# Counting fringes while the mask erodes: a wrong etch depth and its repair

Light reflected from a masked wafer carries the interference of two levels, the top of the mask and the etched floor. Section 2 derives an end point from this signal by a route that is **wrong**, because it treats the top of the mask as fixed. The later sections show the symptom, locate the faulty line, mend the derivation and give the size of the error.

## 1. The task and the model

GaAs mesas are to be etched to a depth $D$ of 2010 nm below the original semiconductor surface, with a tolerance of ±30 nm. The open fraction of the area is $f$ = 0.7, and the mask covers the rest. A laser of wavelength $\lambda$ = 670 nm strikes the wafer at normal incidence, and a detector records the reflectance $R$ against the time $t$.

The coordinate $z$ points down into the wafer, with $z=0$ at the original GaAs surface. The floor lies at the depth $d(t)$, with $d(0)=0$. The mask has the thickness $h(t)$, with $h(0)=h_0$. Fields vary in time as $e^{-i\omega t}$, and $k=2\pi/\lambda$.

The results hold under five premises.

1. The pattern is periodic and has vertical walls, so $f$ stays constant. The floor and the mask top are each flat and level across the laser spot.
2. The light is monochromatic and coherent across a spot that covers many periods. The detector accepts the specular order and no other. The space above the wafer has refractive index 1.
3. The field is treated as a scalar, and each level reflects as an unbounded plane would. The model contains no scattering from the walls and no diffraction inside the openings.
4. The mask stays opaque throughout the etch, and no light returns from the back of the wafer. The floor and the mask top then have constant amplitude reflection coefficients $r_b$ and $r_t$, which we take to be real.
5. The floor descends at a constant rate $v_s$ and the mask top at a constant rate $v_m$, with $v_s>v_m\ge 0$, except where a passage states other rates. The selectivity is $S=v_s/v_m$.

The photon energy, 1.85 eV, exceeds the GaAs band gap of 1.42 eV at 300 K (compiled value, Wing 2021). Interband absorption is therefore allowed, and in premise 4 we take the wafer to be thick enough to absorb the light that enters it.

The remaining parameters are assumed. Every result that rests on them belongs to this model and is not a property of real GaAs or of a particular mask.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Floor reflection coefficient | $r_b$ | −0.6 |
| Mask reflection coefficient | $r_t$ | −0.8 |
| Initial mask thickness | $h_0$ | 600 nm |
| GaAs etch rate | $v_s$ | 5 nm/s |
| Mask erosion rate | $v_m$ | 0.5 nm/s |

The model's selectivity is thus $S$ = 10. The engineer at the tool knows $\lambda$, $f$, $r_b$, $r_t$ and $h_0$ and sees the trace $R(t)$, but knows neither rate.

### The reflected amplitude

Let the incident wave be $e^{ikz}$. A plane at $z=z_0$ with coefficient $r$ returns an upward wave whose value on that plane is $r\,e^{ikz_0}$. This wave is

$$E_{\rm refl}=r\,e^{2ikz_0}\,e^{-ikz}. \tag{1}$$

The factor 2 in the phase counts the way down and the way back. By premise 3, the field above the pattern is a patchwork of two such waves. The specular order is the zeroth Fourier component of the patchwork, which is its average over the area. With the floor at $z_b$ and the mask top at $z_t$, the specular amplitude is

$$A=a\,e^{2ikz_b}+b\,e^{2ikz_t},\qquad a=f\,r_b,\quad b=(1-f)\,r_t, \tag{2}$$

and the reflectance is $R=|A|^2$. The wrong attempt and the mended derivation both start from equation (2).

## 2. The wrong attempt

**This section contains a faulty line, and its answer is wrong.** Its equations carry the label W.

**Step 1. Locate the two levels.** The floor moves down as the GaAs is etched, and the mask serves as a fixed reference:

$$z_b=d(t),\qquad z_t=-h_0. \tag{W1}$$

**Step 2. Add the two waves.** Equation (2) becomes

$$A=a\,e^{2ikd}+b\,e^{-2ikh_0}. \tag{W2}$$

**Step 3. Square the amplitude.** For real $a$ and $b$, the identity $|a e^{i\alpha}+b e^{i\beta}|^2=a^2+b^2+2ab\cos(\alpha-\beta)$ gives

$$R=a^2+b^2+2ab\cos\frac{4\pi\,(d+h_0)}{\lambda}. \tag{W3}$$

**Step 4. Convert fringes to depth.** The constant $h_0$ sets the starting phase. The cosine repeats whenever $d$ grows by $\lambda/2$, which is 335 nm. Let $N$ be the number of periods elapsed since $t=0$, fractions included, and let $T$ be the duration of one period. Then

$$d=N\,\frac{\lambda}{2},\qquad v_s=\frac{\lambda}{2T}. \tag{W4}$$

**Step 5. Set the end point.** The target depth calls for $N=2D/\lambda$ = 6.00 fringes. The trace of the model process has a period of 74.4 s, so the etch is stopped at 447 s.

**Wrong answer:** the GaAs etches at 4.50 nm/s, and the mesas are 2010 nm high when the etch stops.

## 3. The symptom

### Two checks that the wrong answer passes

The first check is the shape of the trace. Equation (W3) predicts evenly spaced fringes of constant amplitude between $(|a|-|b|)^2$ = 0.0324 and $(|a|+|b|)^2$ = 0.436. The model process gives just such a trace, as Section 5 shows.

The second check is a step-height measurement with the mask still on the wafer. The attempt predicts a step of $h_0+D$ = 2610 nm from mask top to floor. The model process has a step of 2610 nm at the stop, so this check passes as well.

### The check that it fails

Now strip the mask, without removing any GaAs, and measure the step again. The mesas are **2233 nm** high, where the attempt predicts 2010 nm. The excess of 223 nm lies outside the tolerance.

Three wafers stopped at different fringe counts show how the excess grows. The last three columns are the model's values, found from $d=v_st$ and $h=h_0-v_mt$ at $t=NT$.

| Fringes $N$ | Depth from (W4), nm | Masked step predicted, nm | Masked step found, nm | Stripped depth found, nm | Excess depth, nm |
|---|---|---|---|---|---|
| 2 | 670 | 1270 | 1270 | 744 | 74 |
| 4 | 1340 | 1940 | 1940 | 1489 | 149 |
| 6 | 2010 | 2610 | 2610 | 2233 | 223 |

The excess is proportional to $N$. A fixed delay in switching off the plasma would add the same depth to each wafer, so it cannot explain the table. A wrong value of $\lambda$ would give an error proportional to $N$, but it would also spoil the prediction of the masked step, which is correct.

The symptom is therefore this combination: **the masked step agrees with the fringe count, while the stripped depth exceeds it by an amount that grows with the count.**

The difference between the two step measurements is the thickness of the remaining mask. For the last wafer it is 377 nm, against 600 nm at the start. The mask has lost 223 nm, the same length as the excess depth.

## 4. The faulty line

The fault is the second half of (W1), $z_t=-h_0$. Steps 2 to 5 follow correctly from it. Under premise 5 the mask top descends too, and the two levels are

$$z_b=v_s t,\qquad z_t=-h(t)=-h_0+v_m t. \tag{3}$$

Putting these into equation (2) and taking out a common factor shows why the trace gave no warning:

$$A=e^{2ikv_mt}\left[a\,e^{2ik(v_s-v_m)t}+b\,e^{-2ikh_0}\right]. \tag{4}$$

The factor in front has modulus 1 and drops out of $R$. The bracket is equation (W2) for a floor that descends at $v_s-v_m$ beneath a fixed mask. A process with the rates $(v_s,\,v_m)$ thus gives the same trace as one with the rates $(v_s-v_m,\,0)$.

It follows that no fit to this trace can separate the two rates. Equation (4) holds for every $k$, so a second wavelength that obeys the same premises cannot separate them either. The repair needs one independent piece of information, such as the mask loss or a stripped depth.

## 5. The mended derivation

### The signal

Define the step from mask top to floor as

$$s=z_b-z_t=d+h.$$

Squaring equation (2), with both levels free to move, gives

$$R=f^2r_b^2+(1-f)^2r_t^2+2f(1-f)\,r_br_t\cos\frac{4\pi s}{\lambda}. \tag{5}$$

The reflectance has the period $\lambda/2$ in the step $s$. A change in $s$ equals the change in $d$ when $h$ is constant, and falls short of it when the mask thins.

### The contrast

The extremes of equation (5) are $R_{\max}=(|a|+|b|)^2$ and $R_{\min}=(|a|-|b|)^2$, the same as those of (W3). The contrast is

$$V=\frac{R_{\max}-R_{\min}}{R_{\max}+R_{\min}}=\frac{2|ab|}{a^2+b^2}=1-\frac{(|a|-|b|)^2}{a^2+b^2}. \tag{6}$$

The last form shows that $V$ takes its greatest value, 1, when $f|r_b|=(1-f)|r_t|$. This balance occurs at the open fraction $|r_t|/(|r_b|+|r_t|)$, which is 0.571 for the assumed coefficients. At $f$ = 0.7 the contrast is 0.862. Neither rate appears in equation (6), so a high contrast says nothing about whether the mask is eroding.

### The period

By equation (3), the step grows as $s=h_0+(v_s-v_m)t$. One fringe lasts as long as $s$ takes to grow by $\lambda/2$:

$$T=\frac{\lambda}{2\,(v_s-v_m)}. \tag{7}$$

**The fringes follow the difference of the two etch rates.** For the model, equation (7) gives the period of 74.4 s used in Section 2. The rate of 4.50 nm/s found there is $v_s-v_m$.

Equation (5) also predicts a signal that the wrong attempt rules out. Suppose that the floor stands still, $v_s=0$, while the mask keeps eroding. Equation (W3) then gives a flat trace. In equation (5) the step shrinks at the rate $v_m$, and the trace oscillates with the period $\lambda/(2v_m)$, or 670 s in the model, for as long as the mask stays opaque.

### The depth

While $s$ increases, the fringe count is $N=2(s-h_0)/\lambda$. Write the mask loss as $\Delta h=h_0-h$. Then $s-h_0=d-\Delta h$, and

$$d=N\,\frac{\lambda}{2}+\Delta h. \tag{8}$$

Equation (8) accounts for the whole table in Section 3. The masked step is $h_0+N\lambda/2$ whatever the erosion, and the stripped depth exceeds $N\lambda/2$ by the mask loss.

At constant selectivity $\Delta h=d/S$. Substituting this in equation (8) and solving for $d$ gives

$$d=N\,\frac{\lambda}{2}\,\frac{S}{S-1}. \tag{9}$$

Each fringe of the model process stands for 372 nm of GaAs, where the attempt allowed 335 nm. As $S\to\infty$, equation (9) reduces to (W4), which is thus the result for a mask that does not erode.

### The end point

Setting $d=D$ in equation (9) gives the count at which to stop:

$$N^*=\frac{2D}{\lambda}\left(1-\frac1S\right). \tag{10}$$

**Mended answer:** the etch must stop after $N^*$ = 5.40 fringes, at 402 s. The mesas are then 2010 nm high, and 399 nm of mask remains.

The count $N^*$ runs from the starting phase $4\pi h_0/\lambda$, so it has to be converted before it can be read against the peaks of the trace. Here $r_br_t>0$, and the maxima of equation (5) fall where $s$ is a whole multiple of $\lambda/2$. The step runs from 600 nm to 2409 nm, and the first maximum comes at 15.6 s. The trace passes 6 maxima in all. The end point lies 14.2 s after the last of them, on a falling flank, at $R$ = 0.307.

### Supplying the missing information

One calibration wafer fixes the selectivity. Stop it at a known count $N$, strip the mask and measure $d$. Equation (8) gives the mask loss, and $S=d/\Delta h$ becomes

$$S=\frac{d}{d-N\lambda/2}. \tag{11}$$

The last wafer of Section 3 has $d$ = 2233 nm and $N\lambda/2$ = 2010 nm. Equation (11) returns $S$ = 10.0, the selectivity of the model.

The derivation of equation (8) did not use constant rates. It therefore still applies when the floor slows as the openings deepen, provided that $s$ keeps increasing. If the mask rate is constant and known, the rule for that case is to stop when $N\lambda/2+v_mt$ reaches $D$.

## 6. The size of the error

### In the GaAs example

The wrong attempt stops at $N=2D/\lambda$. By equation (9), the depth at that count is $DS/(S-1)$, so the excess is

$$\Delta d=\frac{DS}{S-1}-D=\frac{D}{S-1}. \tag{12}$$

The excess does not contain $\lambda$, $f$, $r_b$ or $r_t$. Changing the laser or balancing the two reflections leaves it unchanged.

| Quantity | Stop set by (W4) | Stop set by (10) |
|---|---|---|
| Fringe count | 6.00 | 5.40 |
| Etch time, s | 446.7 | 402.0 |
| GaAs rate inferred, nm/s | 4.50 | 5.00 |
| Depth reached, nm | 2233 | 2010 |
| Mask remaining, nm | 377 | 399 |

The wrong stop comes 44.7 s late and leaves the floor **223 nm too deep**. This is 11.1 % of the target and 7.4 times the tolerance. As a cross-check, the 0.60 surplus fringes at 372 nm each give the same excess.

The inferred rate is too low by the fraction $1/S$ of the true rate, or 10 %. The depth is too large by the fraction $1/(S-1)$ of the target. The two fractions differ because they compare the same mask loss with different lengths, the depth reached in the first case and the target depth in the second.

### At other selectivities

The next table applies equations (9), (10) and (12) to the same target and wavelength for several assumed selectivities.

| $S$ | Depth per fringe, nm | Correct count $N^*$ | Excess with (W4), nm | Excess, % of target |
|---|---|---|---|---|
| 5 | 419 | 4.80 | 502.5 | 25.0 |
| 10 | 372 | 5.40 | 223.3 | 11.1 |
| 20 | 353 | 5.70 | 105.8 | 5.3 |
| 50 | 342 | 5.88 | 41.0 | 2.0 |
| 100 | 338 | 5.94 | 20.3 | 1.0 |

The excess equals the mask loss, so the mask survives to the wrong stop when $D/(S-1)<h_0$. This requires $S$ above 4.35, which every row satisfies.

For a depth tolerance $\delta$, equation (12) shows that the uncorrected count is acceptable when $S\ge 1+D/\delta$. With $\delta$ = 30 nm, the selectivity would have to be at least 68.

The excess depth left by the uncorrected count falls roughly as $1/S$ and drops below the tolerance of 30 nm only beyond $S$ = 68. The curve is equation (12) on logarithmic axes, with the target held at $D$ = 2010 nm. At the model's selectivity, $S$ = 10, it stands at 223 nm, or 7.4 times the tolerance.

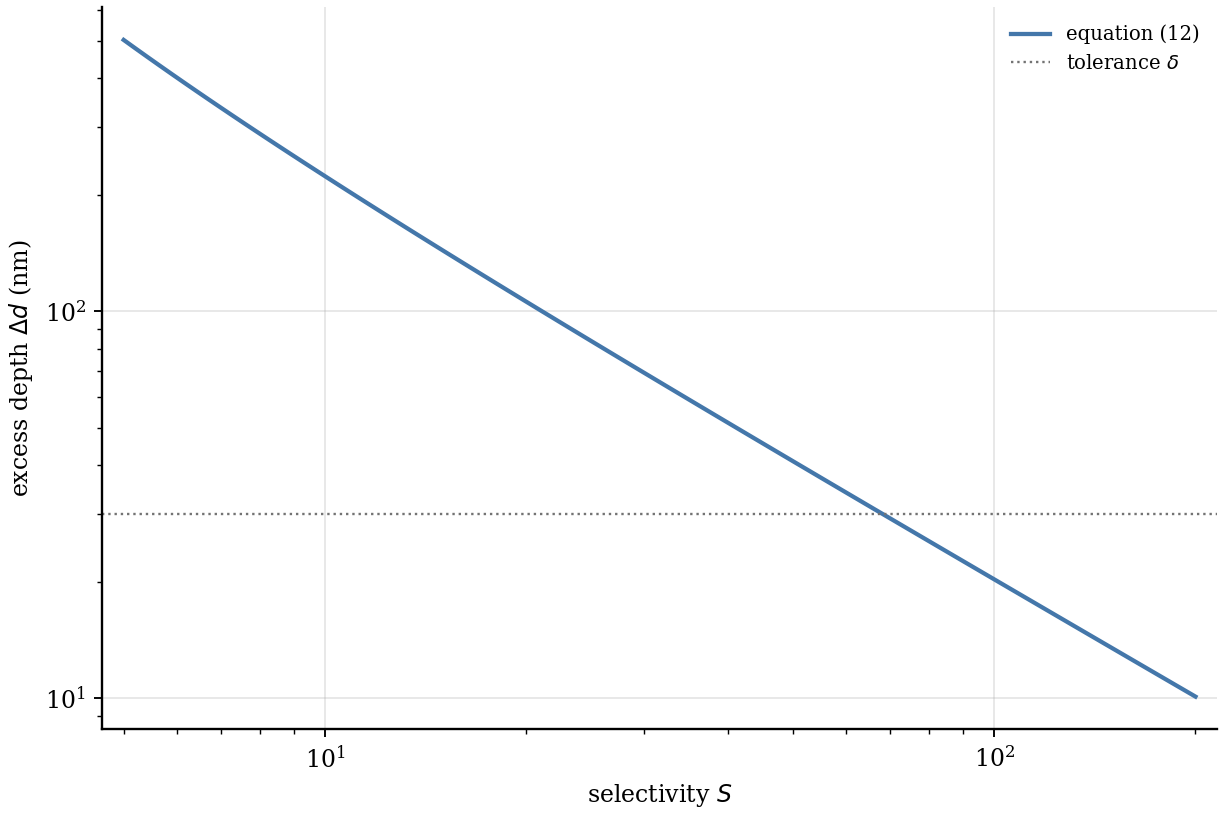

### With an imperfect calibration

Suppose that equation (10) is used with an estimate $S'$ while the process has the selectivity $S$. By equation (9), the depth reached is $D(1-1/S')/(1-1/S)$, and its error is

$$\Delta d=D\,\frac{1/S-1/S'}{1-1/S}=D\,\frac{S'-S}{S'\,(S-1)}. \tag{13}$$

An overestimate of the selectivity makes the etch too deep, and an underestimate makes it too shallow. The wrong attempt is the limit $S'\to\infty$, in which equation (13) returns equation (12).

The depth stays within the tolerance when

$$\left|\frac1S-\frac1{S'}\right|\le\frac{\delta}{D}\left(1-\frac1S\right).$$

For the model process, with $S$ = 10, any estimate $S'$ between 8.82 and 11.55 brings the mesas to within 30 nm of the target.